MASK THICKNESS FOR A GIVEN TRANSMITTED DOSE: PROBLEMS AND SOLUTIONS

Conventions and premises

Depth x is measured from the upper face of the mask and is positive inward. The mask is laterally uniform and has thickness d. The concentration N(x) of stopped ions in an unbounded body of mask material is a Gaussian with range Rₘ and straggle sₘ > 0, and this form is taken to hold at every depth, tail included.

The dose Q is the number of ions per unit area contained in the Gaussian over the whole line −∞ < x < ∞. The part at x < 0 stands for ions that do not stay in the target. Problem 6 changes this reference.

An ion is transmitted if it comes to rest below the plane x = d. The layers under the mask are taken to leave the number of ions at rest above that plane unchanged, so the transmitted dose equals the part of the unbounded profile with x > d.

The complementary error function is

  erfc(z) = (2/√π) ∫ exp(−t²) dt, taken from t = z to ∞.

Its inverse is written erfcinv: z = erfcinv(y) means erfc(z) = y, with 0 < y < 2.

PROBLEM 1. The normalised profile

The profile is N(x) = C exp[−(x − Rₘ)²/(2sₘ²)]. Find C, and show that Rₘ is the mean depth and sₘ the standard deviation.

Solution

Substitute t = (x − Rₘ)/(√2 sₘ), so that x = Rₘ + √2 sₘ t and dx = √2 sₘ dt. With ∫ exp(−t²) dt = √π over the whole line,

  Q = C √2 sₘ √π, hence C = Q/(√(2π) sₘ).

In the variable t the normalised weight is exp(−t²)/√π. The mean depth is therefore

  ⟨x⟩ = Rₘ + √2 sₘ ⟨t⟩ = Rₘ,

because t exp(−t²) is odd. Integration by parts gives

  ∫ t² exp(−t²) dt = ½ ∫ exp(−t²) dt = √π/2,

so ⟨t²⟩ = ½ and

  ⟨(x − Rₘ)²⟩ = 2sₘ² ⟨t²⟩ = sₘ².

Answer: N(x) = [Q/(√(2π) sₘ)] exp[−(x − Rₘ)²/(2sₘ²)].

PROBLEM 2. The transmitted fraction

Find the fraction T of the dose Q that passes a mask of thickness d.

Solution

By the definition of transmission,

  T = (1/Q) ∫ N(x) dx, taken from x = d to ∞.

The substitution of Problem 1 turns the lower limit into

  z = (d − Rₘ)/(√2 sₘ),

and the integral becomes

  T = (1/√π) ∫ exp(−t²) dt, taken from t = z to ∞.

This is half of erfc(z).

Answer: T = ½ erfc[(d − Rₘ)/(√2 sₘ)].

Check: for d = Rₘ the argument is zero, erfc(0) = 1 and T = ½. This agrees with the symmetry of the Gaussian about its mean.

PROBLEM 3. The thickness for a prescribed fraction

A fraction T is prescribed. Show that one and only one d belongs to it, find this d, and state which T correspond to a real mask with d ≥ 0.

Solution

Differentiating the integral for T with respect to its lower limit gives

  dT/dd = −N(d)/Q = −[1/(√(2π) sₘ)] exp(−z²) < 0.

T thus falls strictly as d grows. It tends to 1 for d → −∞ and to 0 for d → ∞, and it is continuous. Each T between 0 and 1 therefore belongs to exactly one d. From erfc(z) = 2T follows z = erfcinv(2T), and solving the definition of z for d gives

  d = Rₘ + √2 sₘ erfcinv(2T).

At d = 0 the fraction has the value

  P = ½ erfc[−Rₘ/(√2 sₘ)].

Since T falls with d, the condition d ≥ 0 is the same as T ≤ P.

Answer: d = Rₘ + √2 sₘ erfcinv(2T), for 0 < T ≤ P.

The sign of the second term follows from erfc(0) = 1: for T < ½ the inverse function is positive, and the mask must be thicker than the range.

PROBLEM 4. A safe thickness in elementary functions

For 0 < T ≤ ½, find a thickness that needs a logarithm in place of erfcinv and transmits no more than the fraction T.

Solution

Here z = erfcinv(2T) ≥ 0. Put t = z + v in the definition of erfc, with v from 0 to ∞:

  exp[−(z + v)²] = exp(−z²) exp(−2zv) exp(−v²) ≤ exp(−z²) exp(−v²).

Integration over v, with ∫ exp(−v²) dv = √π/2 on the half-line, gives

  erfc(z) ≤ exp(−z²).

Insert erfc(z) = 2T and take the logarithm:

  z² ≤ ln[1/(2T)].

The required thickness d = Rₘ + √2 sₘ z therefore satisfies d ≤ d₊ with

  d₊ = Rₘ + sₘ √(2 ln[1/(2T)]).

As the transmitted fraction falls with thickness, a mask of thickness d₊ transmits at most T.

Answer: d₊ = Rₘ + sₘ √(2 ln[1/(2T)]).

PROBLEM 5. Sensitivity

(a) Find the length λ defined by 1/λ = −d(ln T)/dd.
(b) Find how the required d responds to changes of Rₘ and sₘ at fixed T.

Solution

(a) From Problems 2 and 3,

  λ = −T/(dT/dd) = ½ erfc(z) √(2π) sₘ exp(z²).

Since ½√(2π) = √(π/2),

  λ = √(π/2) sₘ exp(z²) erfc(z).

To first order in a small loss of thickness δ, the transmitted dose rises by the relative amount δ/λ.

(b) At fixed T the number z = erfcinv(2T) is fixed, so d = Rₘ + √2 sₘ z is linear in both parameters:

  ∂d/∂Rₘ = 1,  ∂d/∂sₘ = √2 z = (d − Rₘ)/sₘ.

If Rₘ and sₘ are both multiplied by the same factor, d is multiplied by that factor too.

Answer: λ = √(π/2) sₘ exp(z²) erfc(z); the derivatives are 1 and (d − Rₘ)/sₘ.

PROBLEM 6. Reference to the retained dose

Suppose the prescribed fraction Tᵣ refers to the ions that stay in the target, x > 0, and not to Q. Find the thickness dᵣ.

Solution

The retained dose is the part of the profile beyond x = 0. By Problem 3 it equals PQ. The part beyond dᵣ ≥ 0 is still Q · ½ erfc[(dᵣ − Rₘ)/(√2 sₘ)]. Their ratio is Tᵣ, so

  ½ erfc[(dᵣ − Rₘ)/(√2 sₘ)] = P Tᵣ.

This is the equation of Problem 3 with T replaced by P Tᵣ.

Answer: dᵣ = Rₘ + √2 sₘ erfcinv(2P Tᵣ), for 0 < Tᵣ ≤ 1.

Check: Tᵣ = 1 gives erfcinv(2P) = −Rₘ/(√2 sₘ) and dᵣ = 0, as it must for a mask that stops nothing. Because P < 1 and erfcinv is a decreasing function, the same numerical fraction demands a larger thickness here than in Problem 3.

PROBLEM 7. Arsenic stopped by a polysilicon gate

Arsenic ions of 60 keV enter a polysilicon gate along its surface normal. The dose is Q = 2 × 10¹⁵ cm⁻², and at most 10¹¹ cm⁻² may pass the lower face of the gate. For this energy the model uses an assumed range Rₘ = 45 nm and an assumed straggle sₘ = 16 nm in polysilicon. The numerical results below are results of this model.

(a) Find the smallest permitted gate thickness.
(b) Find the safe thickness d₊.
(c) Decide whether a gate of 100 nm meets the limit.
(d) The gate may be locally thinner than its nominal thickness by up to 3 %. Find the smallest permitted nominal thickness.
(e) Find λ at the thickness of part (a), and the extra thickness needed if the same fraction refers to the retained dose.
(f) Find the thickness if both assumed parameters are raised by 10 %.

Solution

(a) The permitted fraction is the ratio of the two doses:

  T = 5.00 × 10⁻⁵ .

The equation erfc(z) = 2T has the root z = 2.751. Hence

  d = Rₘ + √2 sₘ z = 45 nm + 62.2 nm = 107.2 nm.

The gate must exceed the range by 3.89 straggles.

(b) Problem 4 gives

  d₊ = Rₘ + sₘ √(2 ln[1/(2T)]) = 113.7 nm.

This is 6.42 nm more than part (a) requires.

(c) For a thickness of 100 nm the argument is (d − Rₘ)/(√2 sₘ) = 2.431, and the transmitted dose is

  Q · ½ erfc(2.431) = 5.87 × 10¹¹ cm⁻².

This is 5.87 times the permitted dose, so the gate fails. It is too thin by 7.25 nm.

The exact transmitted dose ½Q erfc(z) lies below the bound ½Q exp(−z²) from Problem 4 at every gate thickness plotted, with Q = 2 × 10¹⁵ cm⁻², Rₘ = 45 nm and sₘ = 16 nm held fixed. The exact curve falls to the permitted dose at the thickness d of part (a), the bound only at the larger d₊ of part (b).

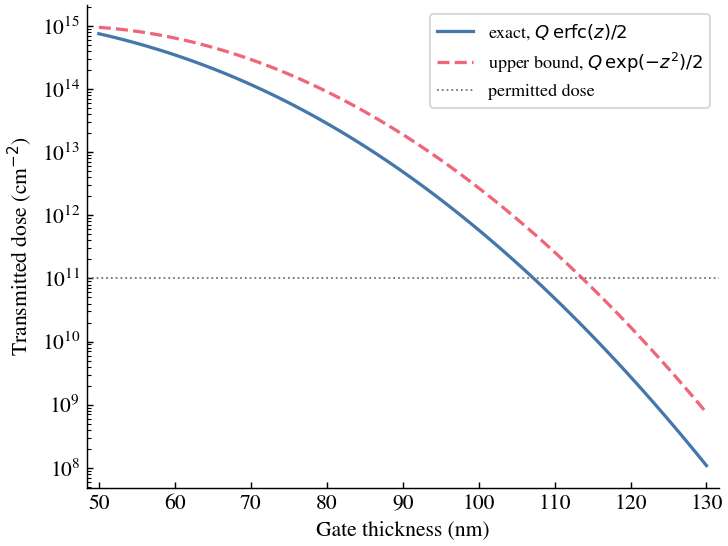

(d) The thinnest place must still have the thickness d of part (a). With the relative loss f, the nominal thickness obeys (1 − f) dₙ = d, and

  dₙ = d/(1 − f) = 110.6 nm.

(e) Problem 5 gives

  λ = √(π/2) sₘ exp(z²) erfc(z) = 3.88 nm.

For the retained dose, P = 0.9975, and Problem 6 with Tᵣ = T gives

  dᵣ − d = 0.0096 nm.

The change of reference thus shifts the required thickness by less than one thousandth of d.

(f) By Problem 5(b) the thickness is multiplied by the common factor 1 + g, where g is the relative increase:

  (1 + g) d = 118.0 nm.

Answer: within the model, the gate must be at least 107.2 nm thick everywhere, which the stated thickness tolerance turns into a nominal 110.6 nm.